## Appendix: Disentanglement with a frozen window

**Conventions.** The crystal momenta **k** form a uniform mesh of $N_k$ points. The cell-periodic Bloch states $|u_{n\mathbf k}\rangle$ are orthonormal over a cell, satisfy $H_{\mathbf k}|u_{n\mathbf k}\rangle=E_{n\mathbf k}|u_{n\mathbf k}\rangle$, and obey $u_{n,\mathbf k+\mathbf G}=e^{-i\mathbf G\cdot\mathbf r}u_{n\mathbf k}$ for reciprocal lattice vectors **G**. The vectors **b** join each mesh point to neighbours that are not equivalent to it. They come in pairs ±**b** with equal weights $w_b>0$, and $\sum_{\mathbf b}w_b b_\alpha b_\beta=\delta_{\alpha\beta}$.

An outer energy window holds $J(\mathbf k)\ge N$ states at **k**. From their span an $N$-dimensional subspace is chosen, with orthonormal basis $|\tilde u_{n\mathbf k}\rangle$ and projector $P_{\mathbf k}=\sum_{n=1}^{N}|\tilde u_{n\mathbf k}\rangle\langle\tilde u_{n\mathbf k}|$. The gauge-invariant part of the Wannier spread, discretised on the mesh, is

$$\Omega_I=\frac1{N_k}\sum_{\mathbf k,\mathbf b}w_b\Big[N-\sum_{m,n=1}^{N}|\langle\tilde u_{m\mathbf k}|\tilde u_{n,\mathbf k+\mathbf b}\rangle|^2\Big].$$

### Problem 1. From overlaps to projectors

Write $\Omega_I$ in terms of the projectors and find the part that depends on the subspace at one point **k**.

**Solution.** Each squared overlap is $\langle\tilde u_{m\mathbf k}|\tilde u_{n,\mathbf k+\mathbf b}\rangle\langle\tilde u_{n,\mathbf k+\mathbf b}|\tilde u_{m\mathbf k}\rangle$. Summing over $n$ and then $m$ gives a trace:

$$\Omega_I=\frac1{N_k}\sum_{\mathbf k}\omega_{\mathbf k},\qquad \omega_{\mathbf k}=\sum_{\mathbf b}w_b\big[N-\mathrm{Tr}(P_{\mathbf k}P_{\mathbf k+\mathbf b})\big].$$

The projectors do not change when the basis of a subspace is rotated, so $\Omega_I$ depends on the subspaces alone.

The projector $P_{\mathbf k}$ occurs in $\omega_{\mathbf k}$ and in the terms $\mathrm{Tr}(P_{\mathbf k-\mathbf b}P_{\mathbf k})$ of its neighbours. Shifting both points of a trace by the same **G** leaves the trace unchanged, so mesh points beyond the zone boundary need no separate treatment. Because ±**b** have equal weights, the two sets of terms have equal sums. Hence

$$N_k\Omega_I=\text{const}-2\,\mathrm{Tr}(P_{\mathbf k}\hat Z_{\mathbf k}),\qquad \hat Z_{\mathbf k}=\sum_{\mathbf b}w_bP_{\mathbf k+\mathbf b},$$

where the constant does not involve $P_{\mathbf k}$.

### Problem 2. The stationarity condition

Show that at a stationary point the subspace at **k** is spanned by eigenvectors of the $J\times J$ matrix

$$Z_{mn}=\sum_{\mathbf b}w_b\langle u_{m\mathbf k}|P_{\mathbf k+\mathbf b}|u_{n\mathbf k}\rangle .$$

**Solution.** Let $p$ be the matrix of $P_{\mathbf k}$ in the window states, so that $\mathrm{Tr}(P_{\mathbf k}\hat Z_{\mathbf k})=\mathrm{Tr}(pZ)$. Rotations within the window are $p(s)=e^{sA}pe^{-sA}$ with $A^\dagger=-A$. At $s=0$,

$$\frac{d}{ds}\mathrm{Tr}(pZ)=\mathrm{Tr}([A,p]Z)=\mathrm{Tr}(A[p,Z]).$$

This must vanish for every $A$. The commutator $[p,Z]$ is itself anti-Hermitian, so $A=[p,Z]$ is allowed. The trace is then minus the sum of the squared moduli of its elements, which forces $[p,Z]=0$.

Thus $Z$ maps the range of $p$ into itself. Diagonalising $Z$ within that range gives $N$ vectors with $\sum_nZ_{mn}c_n=\lambda c_m$, and they span the subspace.

### Problem 3. Which eigenvectors

With the neighbours fixed, find the subspace at **k** that minimises $\Omega_I$.

**Solution.** By Problem 1, $\mathrm{Tr}(pZ)$ must be maximised. Order the eigenvalues as $\lambda_1\ge\lambda_2\ge\dots\ge\lambda_J$, and let $p_{ii}$ be the diagonal elements of $p$ in the eigenbasis of $Z$. Since $p$ is a projector of rank $N$, $0\le p_{ii}\le1$ and $\sum_ip_{ii}=N$. Therefore

$$\sum_{i\le N}\lambda_i-\mathrm{Tr}(pZ)=\sum_{i\le N}(\lambda_i-\lambda_N)(1-p_{ii})+\sum_{i>N}(\lambda_N-\lambda_i)p_{ii}\ge0 .$$

The eigenvectors of the $N$ largest eigenvalues reach equality. If $\lambda_N=\lambda_{N+1}$, any choice within the tie is equally good.

Since $Z$ contains the neighbouring subspaces, the solution is iterated. When the points are updated one after another, each with the current neighbours, no step raises $\Omega_I$. A set of subspaces that every update leaves unchanged satisfies the condition of Problem 2 at every **k**.

### Problem 4. The frozen window

An inner window contains $N_f(\mathbf k)\le N$ of the Bloch states, and these must belong to the subspace. Find the new eigenproblem and the energies it preserves.

**Solution.** Let $f$ project on the frozen states and $q=1-f$ on the other $J-N_f$ window states. Then $p=f+g$, where $g$ is a projector of rank $N-N_f$ with $qgq=g$, and

$$\mathrm{Tr}(pZ)=\mathrm{Tr}(fZ)+\mathrm{Tr}\big(g\,qZq\big).$$

The first term is fixed. Problems 2 and 3 apply to the second: $g$ is spanned by the eigenvectors of the $N-N_f$ largest eigenvalues of $qZq$, taken within the range of $q$.

The frozen states are eigenstates of the window Hamiltonian $H$, so $fHg=0$ and

$$pHp=fHf+gHg .$$

The frozen energies are therefore eigenvalues of the projected Hamiltonian. A unitary change of basis to smooth Bloch-like states leaves them unchanged. The discrete Fourier transform to Wannier functions and back returns the same matrix at each mesh point, so the frozen energies are reproduced exactly there.

### Problem 5. The s-p-d manifold of ferromagnetic iron

The iron electrode of a magnetic tunnel junction is modelled as bulk bcc Fe with collinear spins and no spin–orbit coupling. Each spin has $N=9$ Wannier functions per atom: one s, three p and five d.

(a) Let the frozen window contain all occupied valence states, with $N_f\le9$ throughout. Bound the mean number of dimensions left to the eigenproblem.

(b) Find the weights $w_b$ for the nearest mesh neighbours.

(c) Carry out one update at a model mesh point, with and without freezing.

**Solution (a).** The model has an assumed number of 8 valence electrons per atom, occupations of 0 or 1, and one Bohr magneton per unpaired spin. The compiled spin moment of 2.13 $\mu_B$ per atom (Ekholm 2018) is taken as its moment. From $n_\uparrow+n_\downarrow=8$ and $n_\uparrow-n_\downarrow=m/\mu_B$, the mean numbers of occupied bands are $n_\uparrow=$ 5.065 and $n_\downarrow=$ 2.935.

The mesh average of $N_f$ is at least $n_\sigma$. The eigenproblem thus selects on average at most $9-n_\sigma$ dimensions: 3.935 for majority and 6.065 for minority spin.

Every window state outside the frozen set lies above the Fermi level, and so do all eigenvalues of $gHg$ on its range. The projected Hamiltonian therefore has the same occupations on the mesh, and the same moment.

**Solution (b).** Divide each primitive reciprocal vector into $M$ parts. The twelve shortest mesh vectors are $(2\pi/aM)(\pm1,\pm1,0)$ and their permutations. Eight of them have a nonzero $x$ component, so $\sum_{\mathbf b}b_x^2=4b^2$, while the mixed sums vanish. Hence

$$w_b=\frac1{4b^2},\qquad W=\sum_{\mathbf b}w_b=\frac3{b^2},\qquad b=\frac{2\sqrt2\,\pi}{aM}.$$

For an assumed lattice constant of 2.9 Å and an assumed $M=$ 8, $b=$ 0.383 Å⁻¹ and $W=$ 20.5 Å².

**Solution (c).** All energies, angles and vectors below are assumed model parameters, with energies measured from the Fermi level. The outer window holds ten states. Seven are frozen, at $E_j=E_1+(j-1)\delta$ with $E_1=$ −8 eV and $\delta=$ 1.5 eV, below a frozen-window top of 2 eV. The other three lie at $E_8=$ 4 eV, $E_8+\Delta$ and $E_8+2\Delta$, with $\Delta=$ 4 eV.

The neighbours' subspaces lie in the same ten-dimensional space. At $\mathbf k\pm\mathbf b$, for each of the six pairs, the nine-dimensional subspace omits the direction

$$v_\pm=\cos\theta\,n'\pm\sin\theta\,t,\qquad n'=\cos\chi\,n+\sin\chi\,e_7 .$$

Here $e_7$ is the seventh frozen state. In the three unfrozen states, $n=(1,2,2)/3$ and $t=(2,1,-2)/3$. The angles are an assumed $\theta=$ 0.3 and an assumed $\chi=$ 0.3 radians. The cross terms cancel between ±**b**:

$$Z/W=1-\cos^2\theta\,n'n'^{T}-\sin^2\theta\,tt^{T}.$$

*With freezing.* Two of three dimensions are to be selected. In the unfrozen space, $qZq/W$ has these eigenvalues:

| eigenvector | eigenvalue | value | selected |
|---|---|---|---|
| $r=(2,-2,1)/3$ | $1$ | 1 | yes |
| $t$ | $\cos^2\theta$ | 0.913 | yes |
| $n$ | $1-\cos^2\theta\cos^2\chi$ | 0.167 | no |

The projected Hamiltonian keeps all seven frozen energies. Its other eigenvectors $\psi$ are orthogonal to $n$ and satisfy $(H-\varepsilon)\psi=\mu n$. For $\varepsilon$ different from the three band energies, $\psi_i=\mu n_i/(E_i-\varepsilon)$, and $n\cdot\psi=0$ gives

$$\sum_{i=8}^{10}\frac{n_i^2}{E_i-\varepsilon}=0 .$$

With $\varepsilon=E_8+x\Delta$ this becomes $9x^2-15x+2=0$, so $x=(5\pm\sqrt{17})/6$. The two energies are 4.58 eV and 10.1 eV. They differ from the band energies, because the selected subspace mixes the three unfrozen bands.

*Without freezing.* The smallest eigenvalue of $Z/W$ is $\sin^2\theta$, and its eigenvector $n'$ is dropped. The same secular equation, with $n'$ in place of $n$ and the sum running from 7 to 10, moves the seventh level from 1.00 eV to 1.60 eV.

*Comparison.* In each case $\omega_{\mathbf k}=9W-\mathrm{Tr}(pZ)$. Since $\mathrm{Tr}\,Z=9W$, this equals the eigenvalue or diagonal element of $Z$ for the dropped direction:

$$\omega_{\text{frozen}}=W(1-\cos^2\theta\cos^2\chi),\qquad \omega_{\text{free}}=W\sin^2\theta .$$

The values are 3.42 Å² and 1.79 Å². Freezing raises $\omega_{\mathbf k}$ by $W\cos^2\theta\sin^2\chi=$ 1.63 Å² in this model, and in return the seventh level stays at its band energy.

The energy of the seventh level, measured from the Fermi level, is plotted against the angle $\chi$ that mixes the frozen state $e_7$ into the dropped direction, with $\theta=$ 0.3 and the band energies held fixed. Without freezing the level leaves its band energy and climbs as $\chi$ grows, whereas with freezing it stays at 1.00 eV throughout. The vertical line marks the value $\chi=$ 0.3 used above.

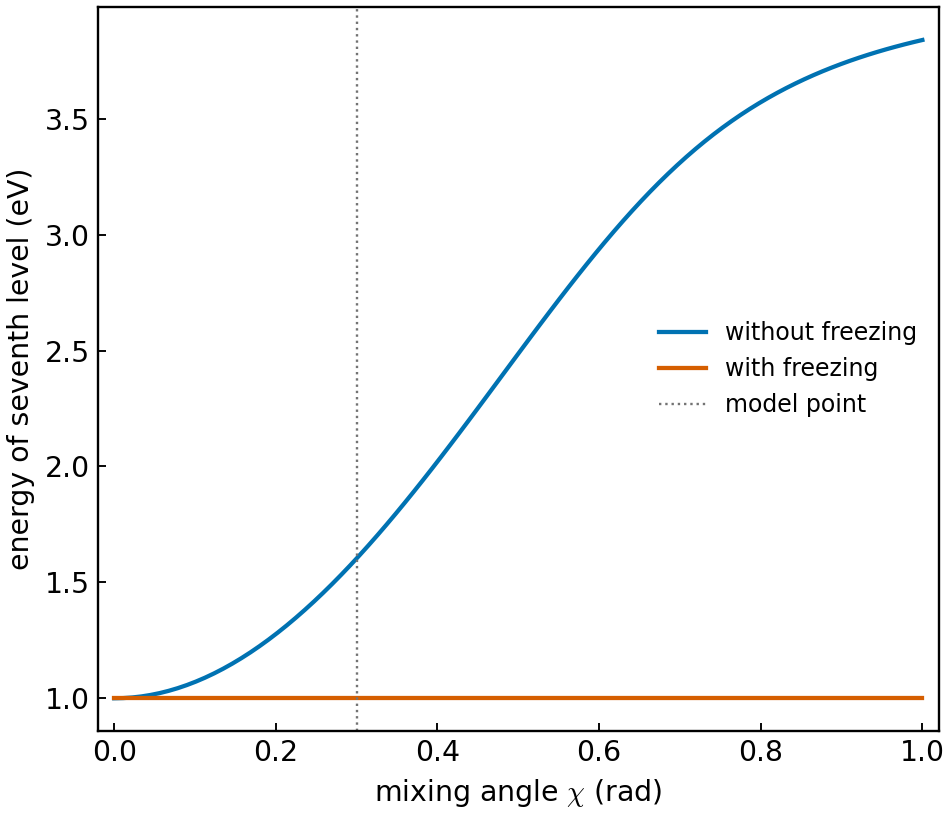

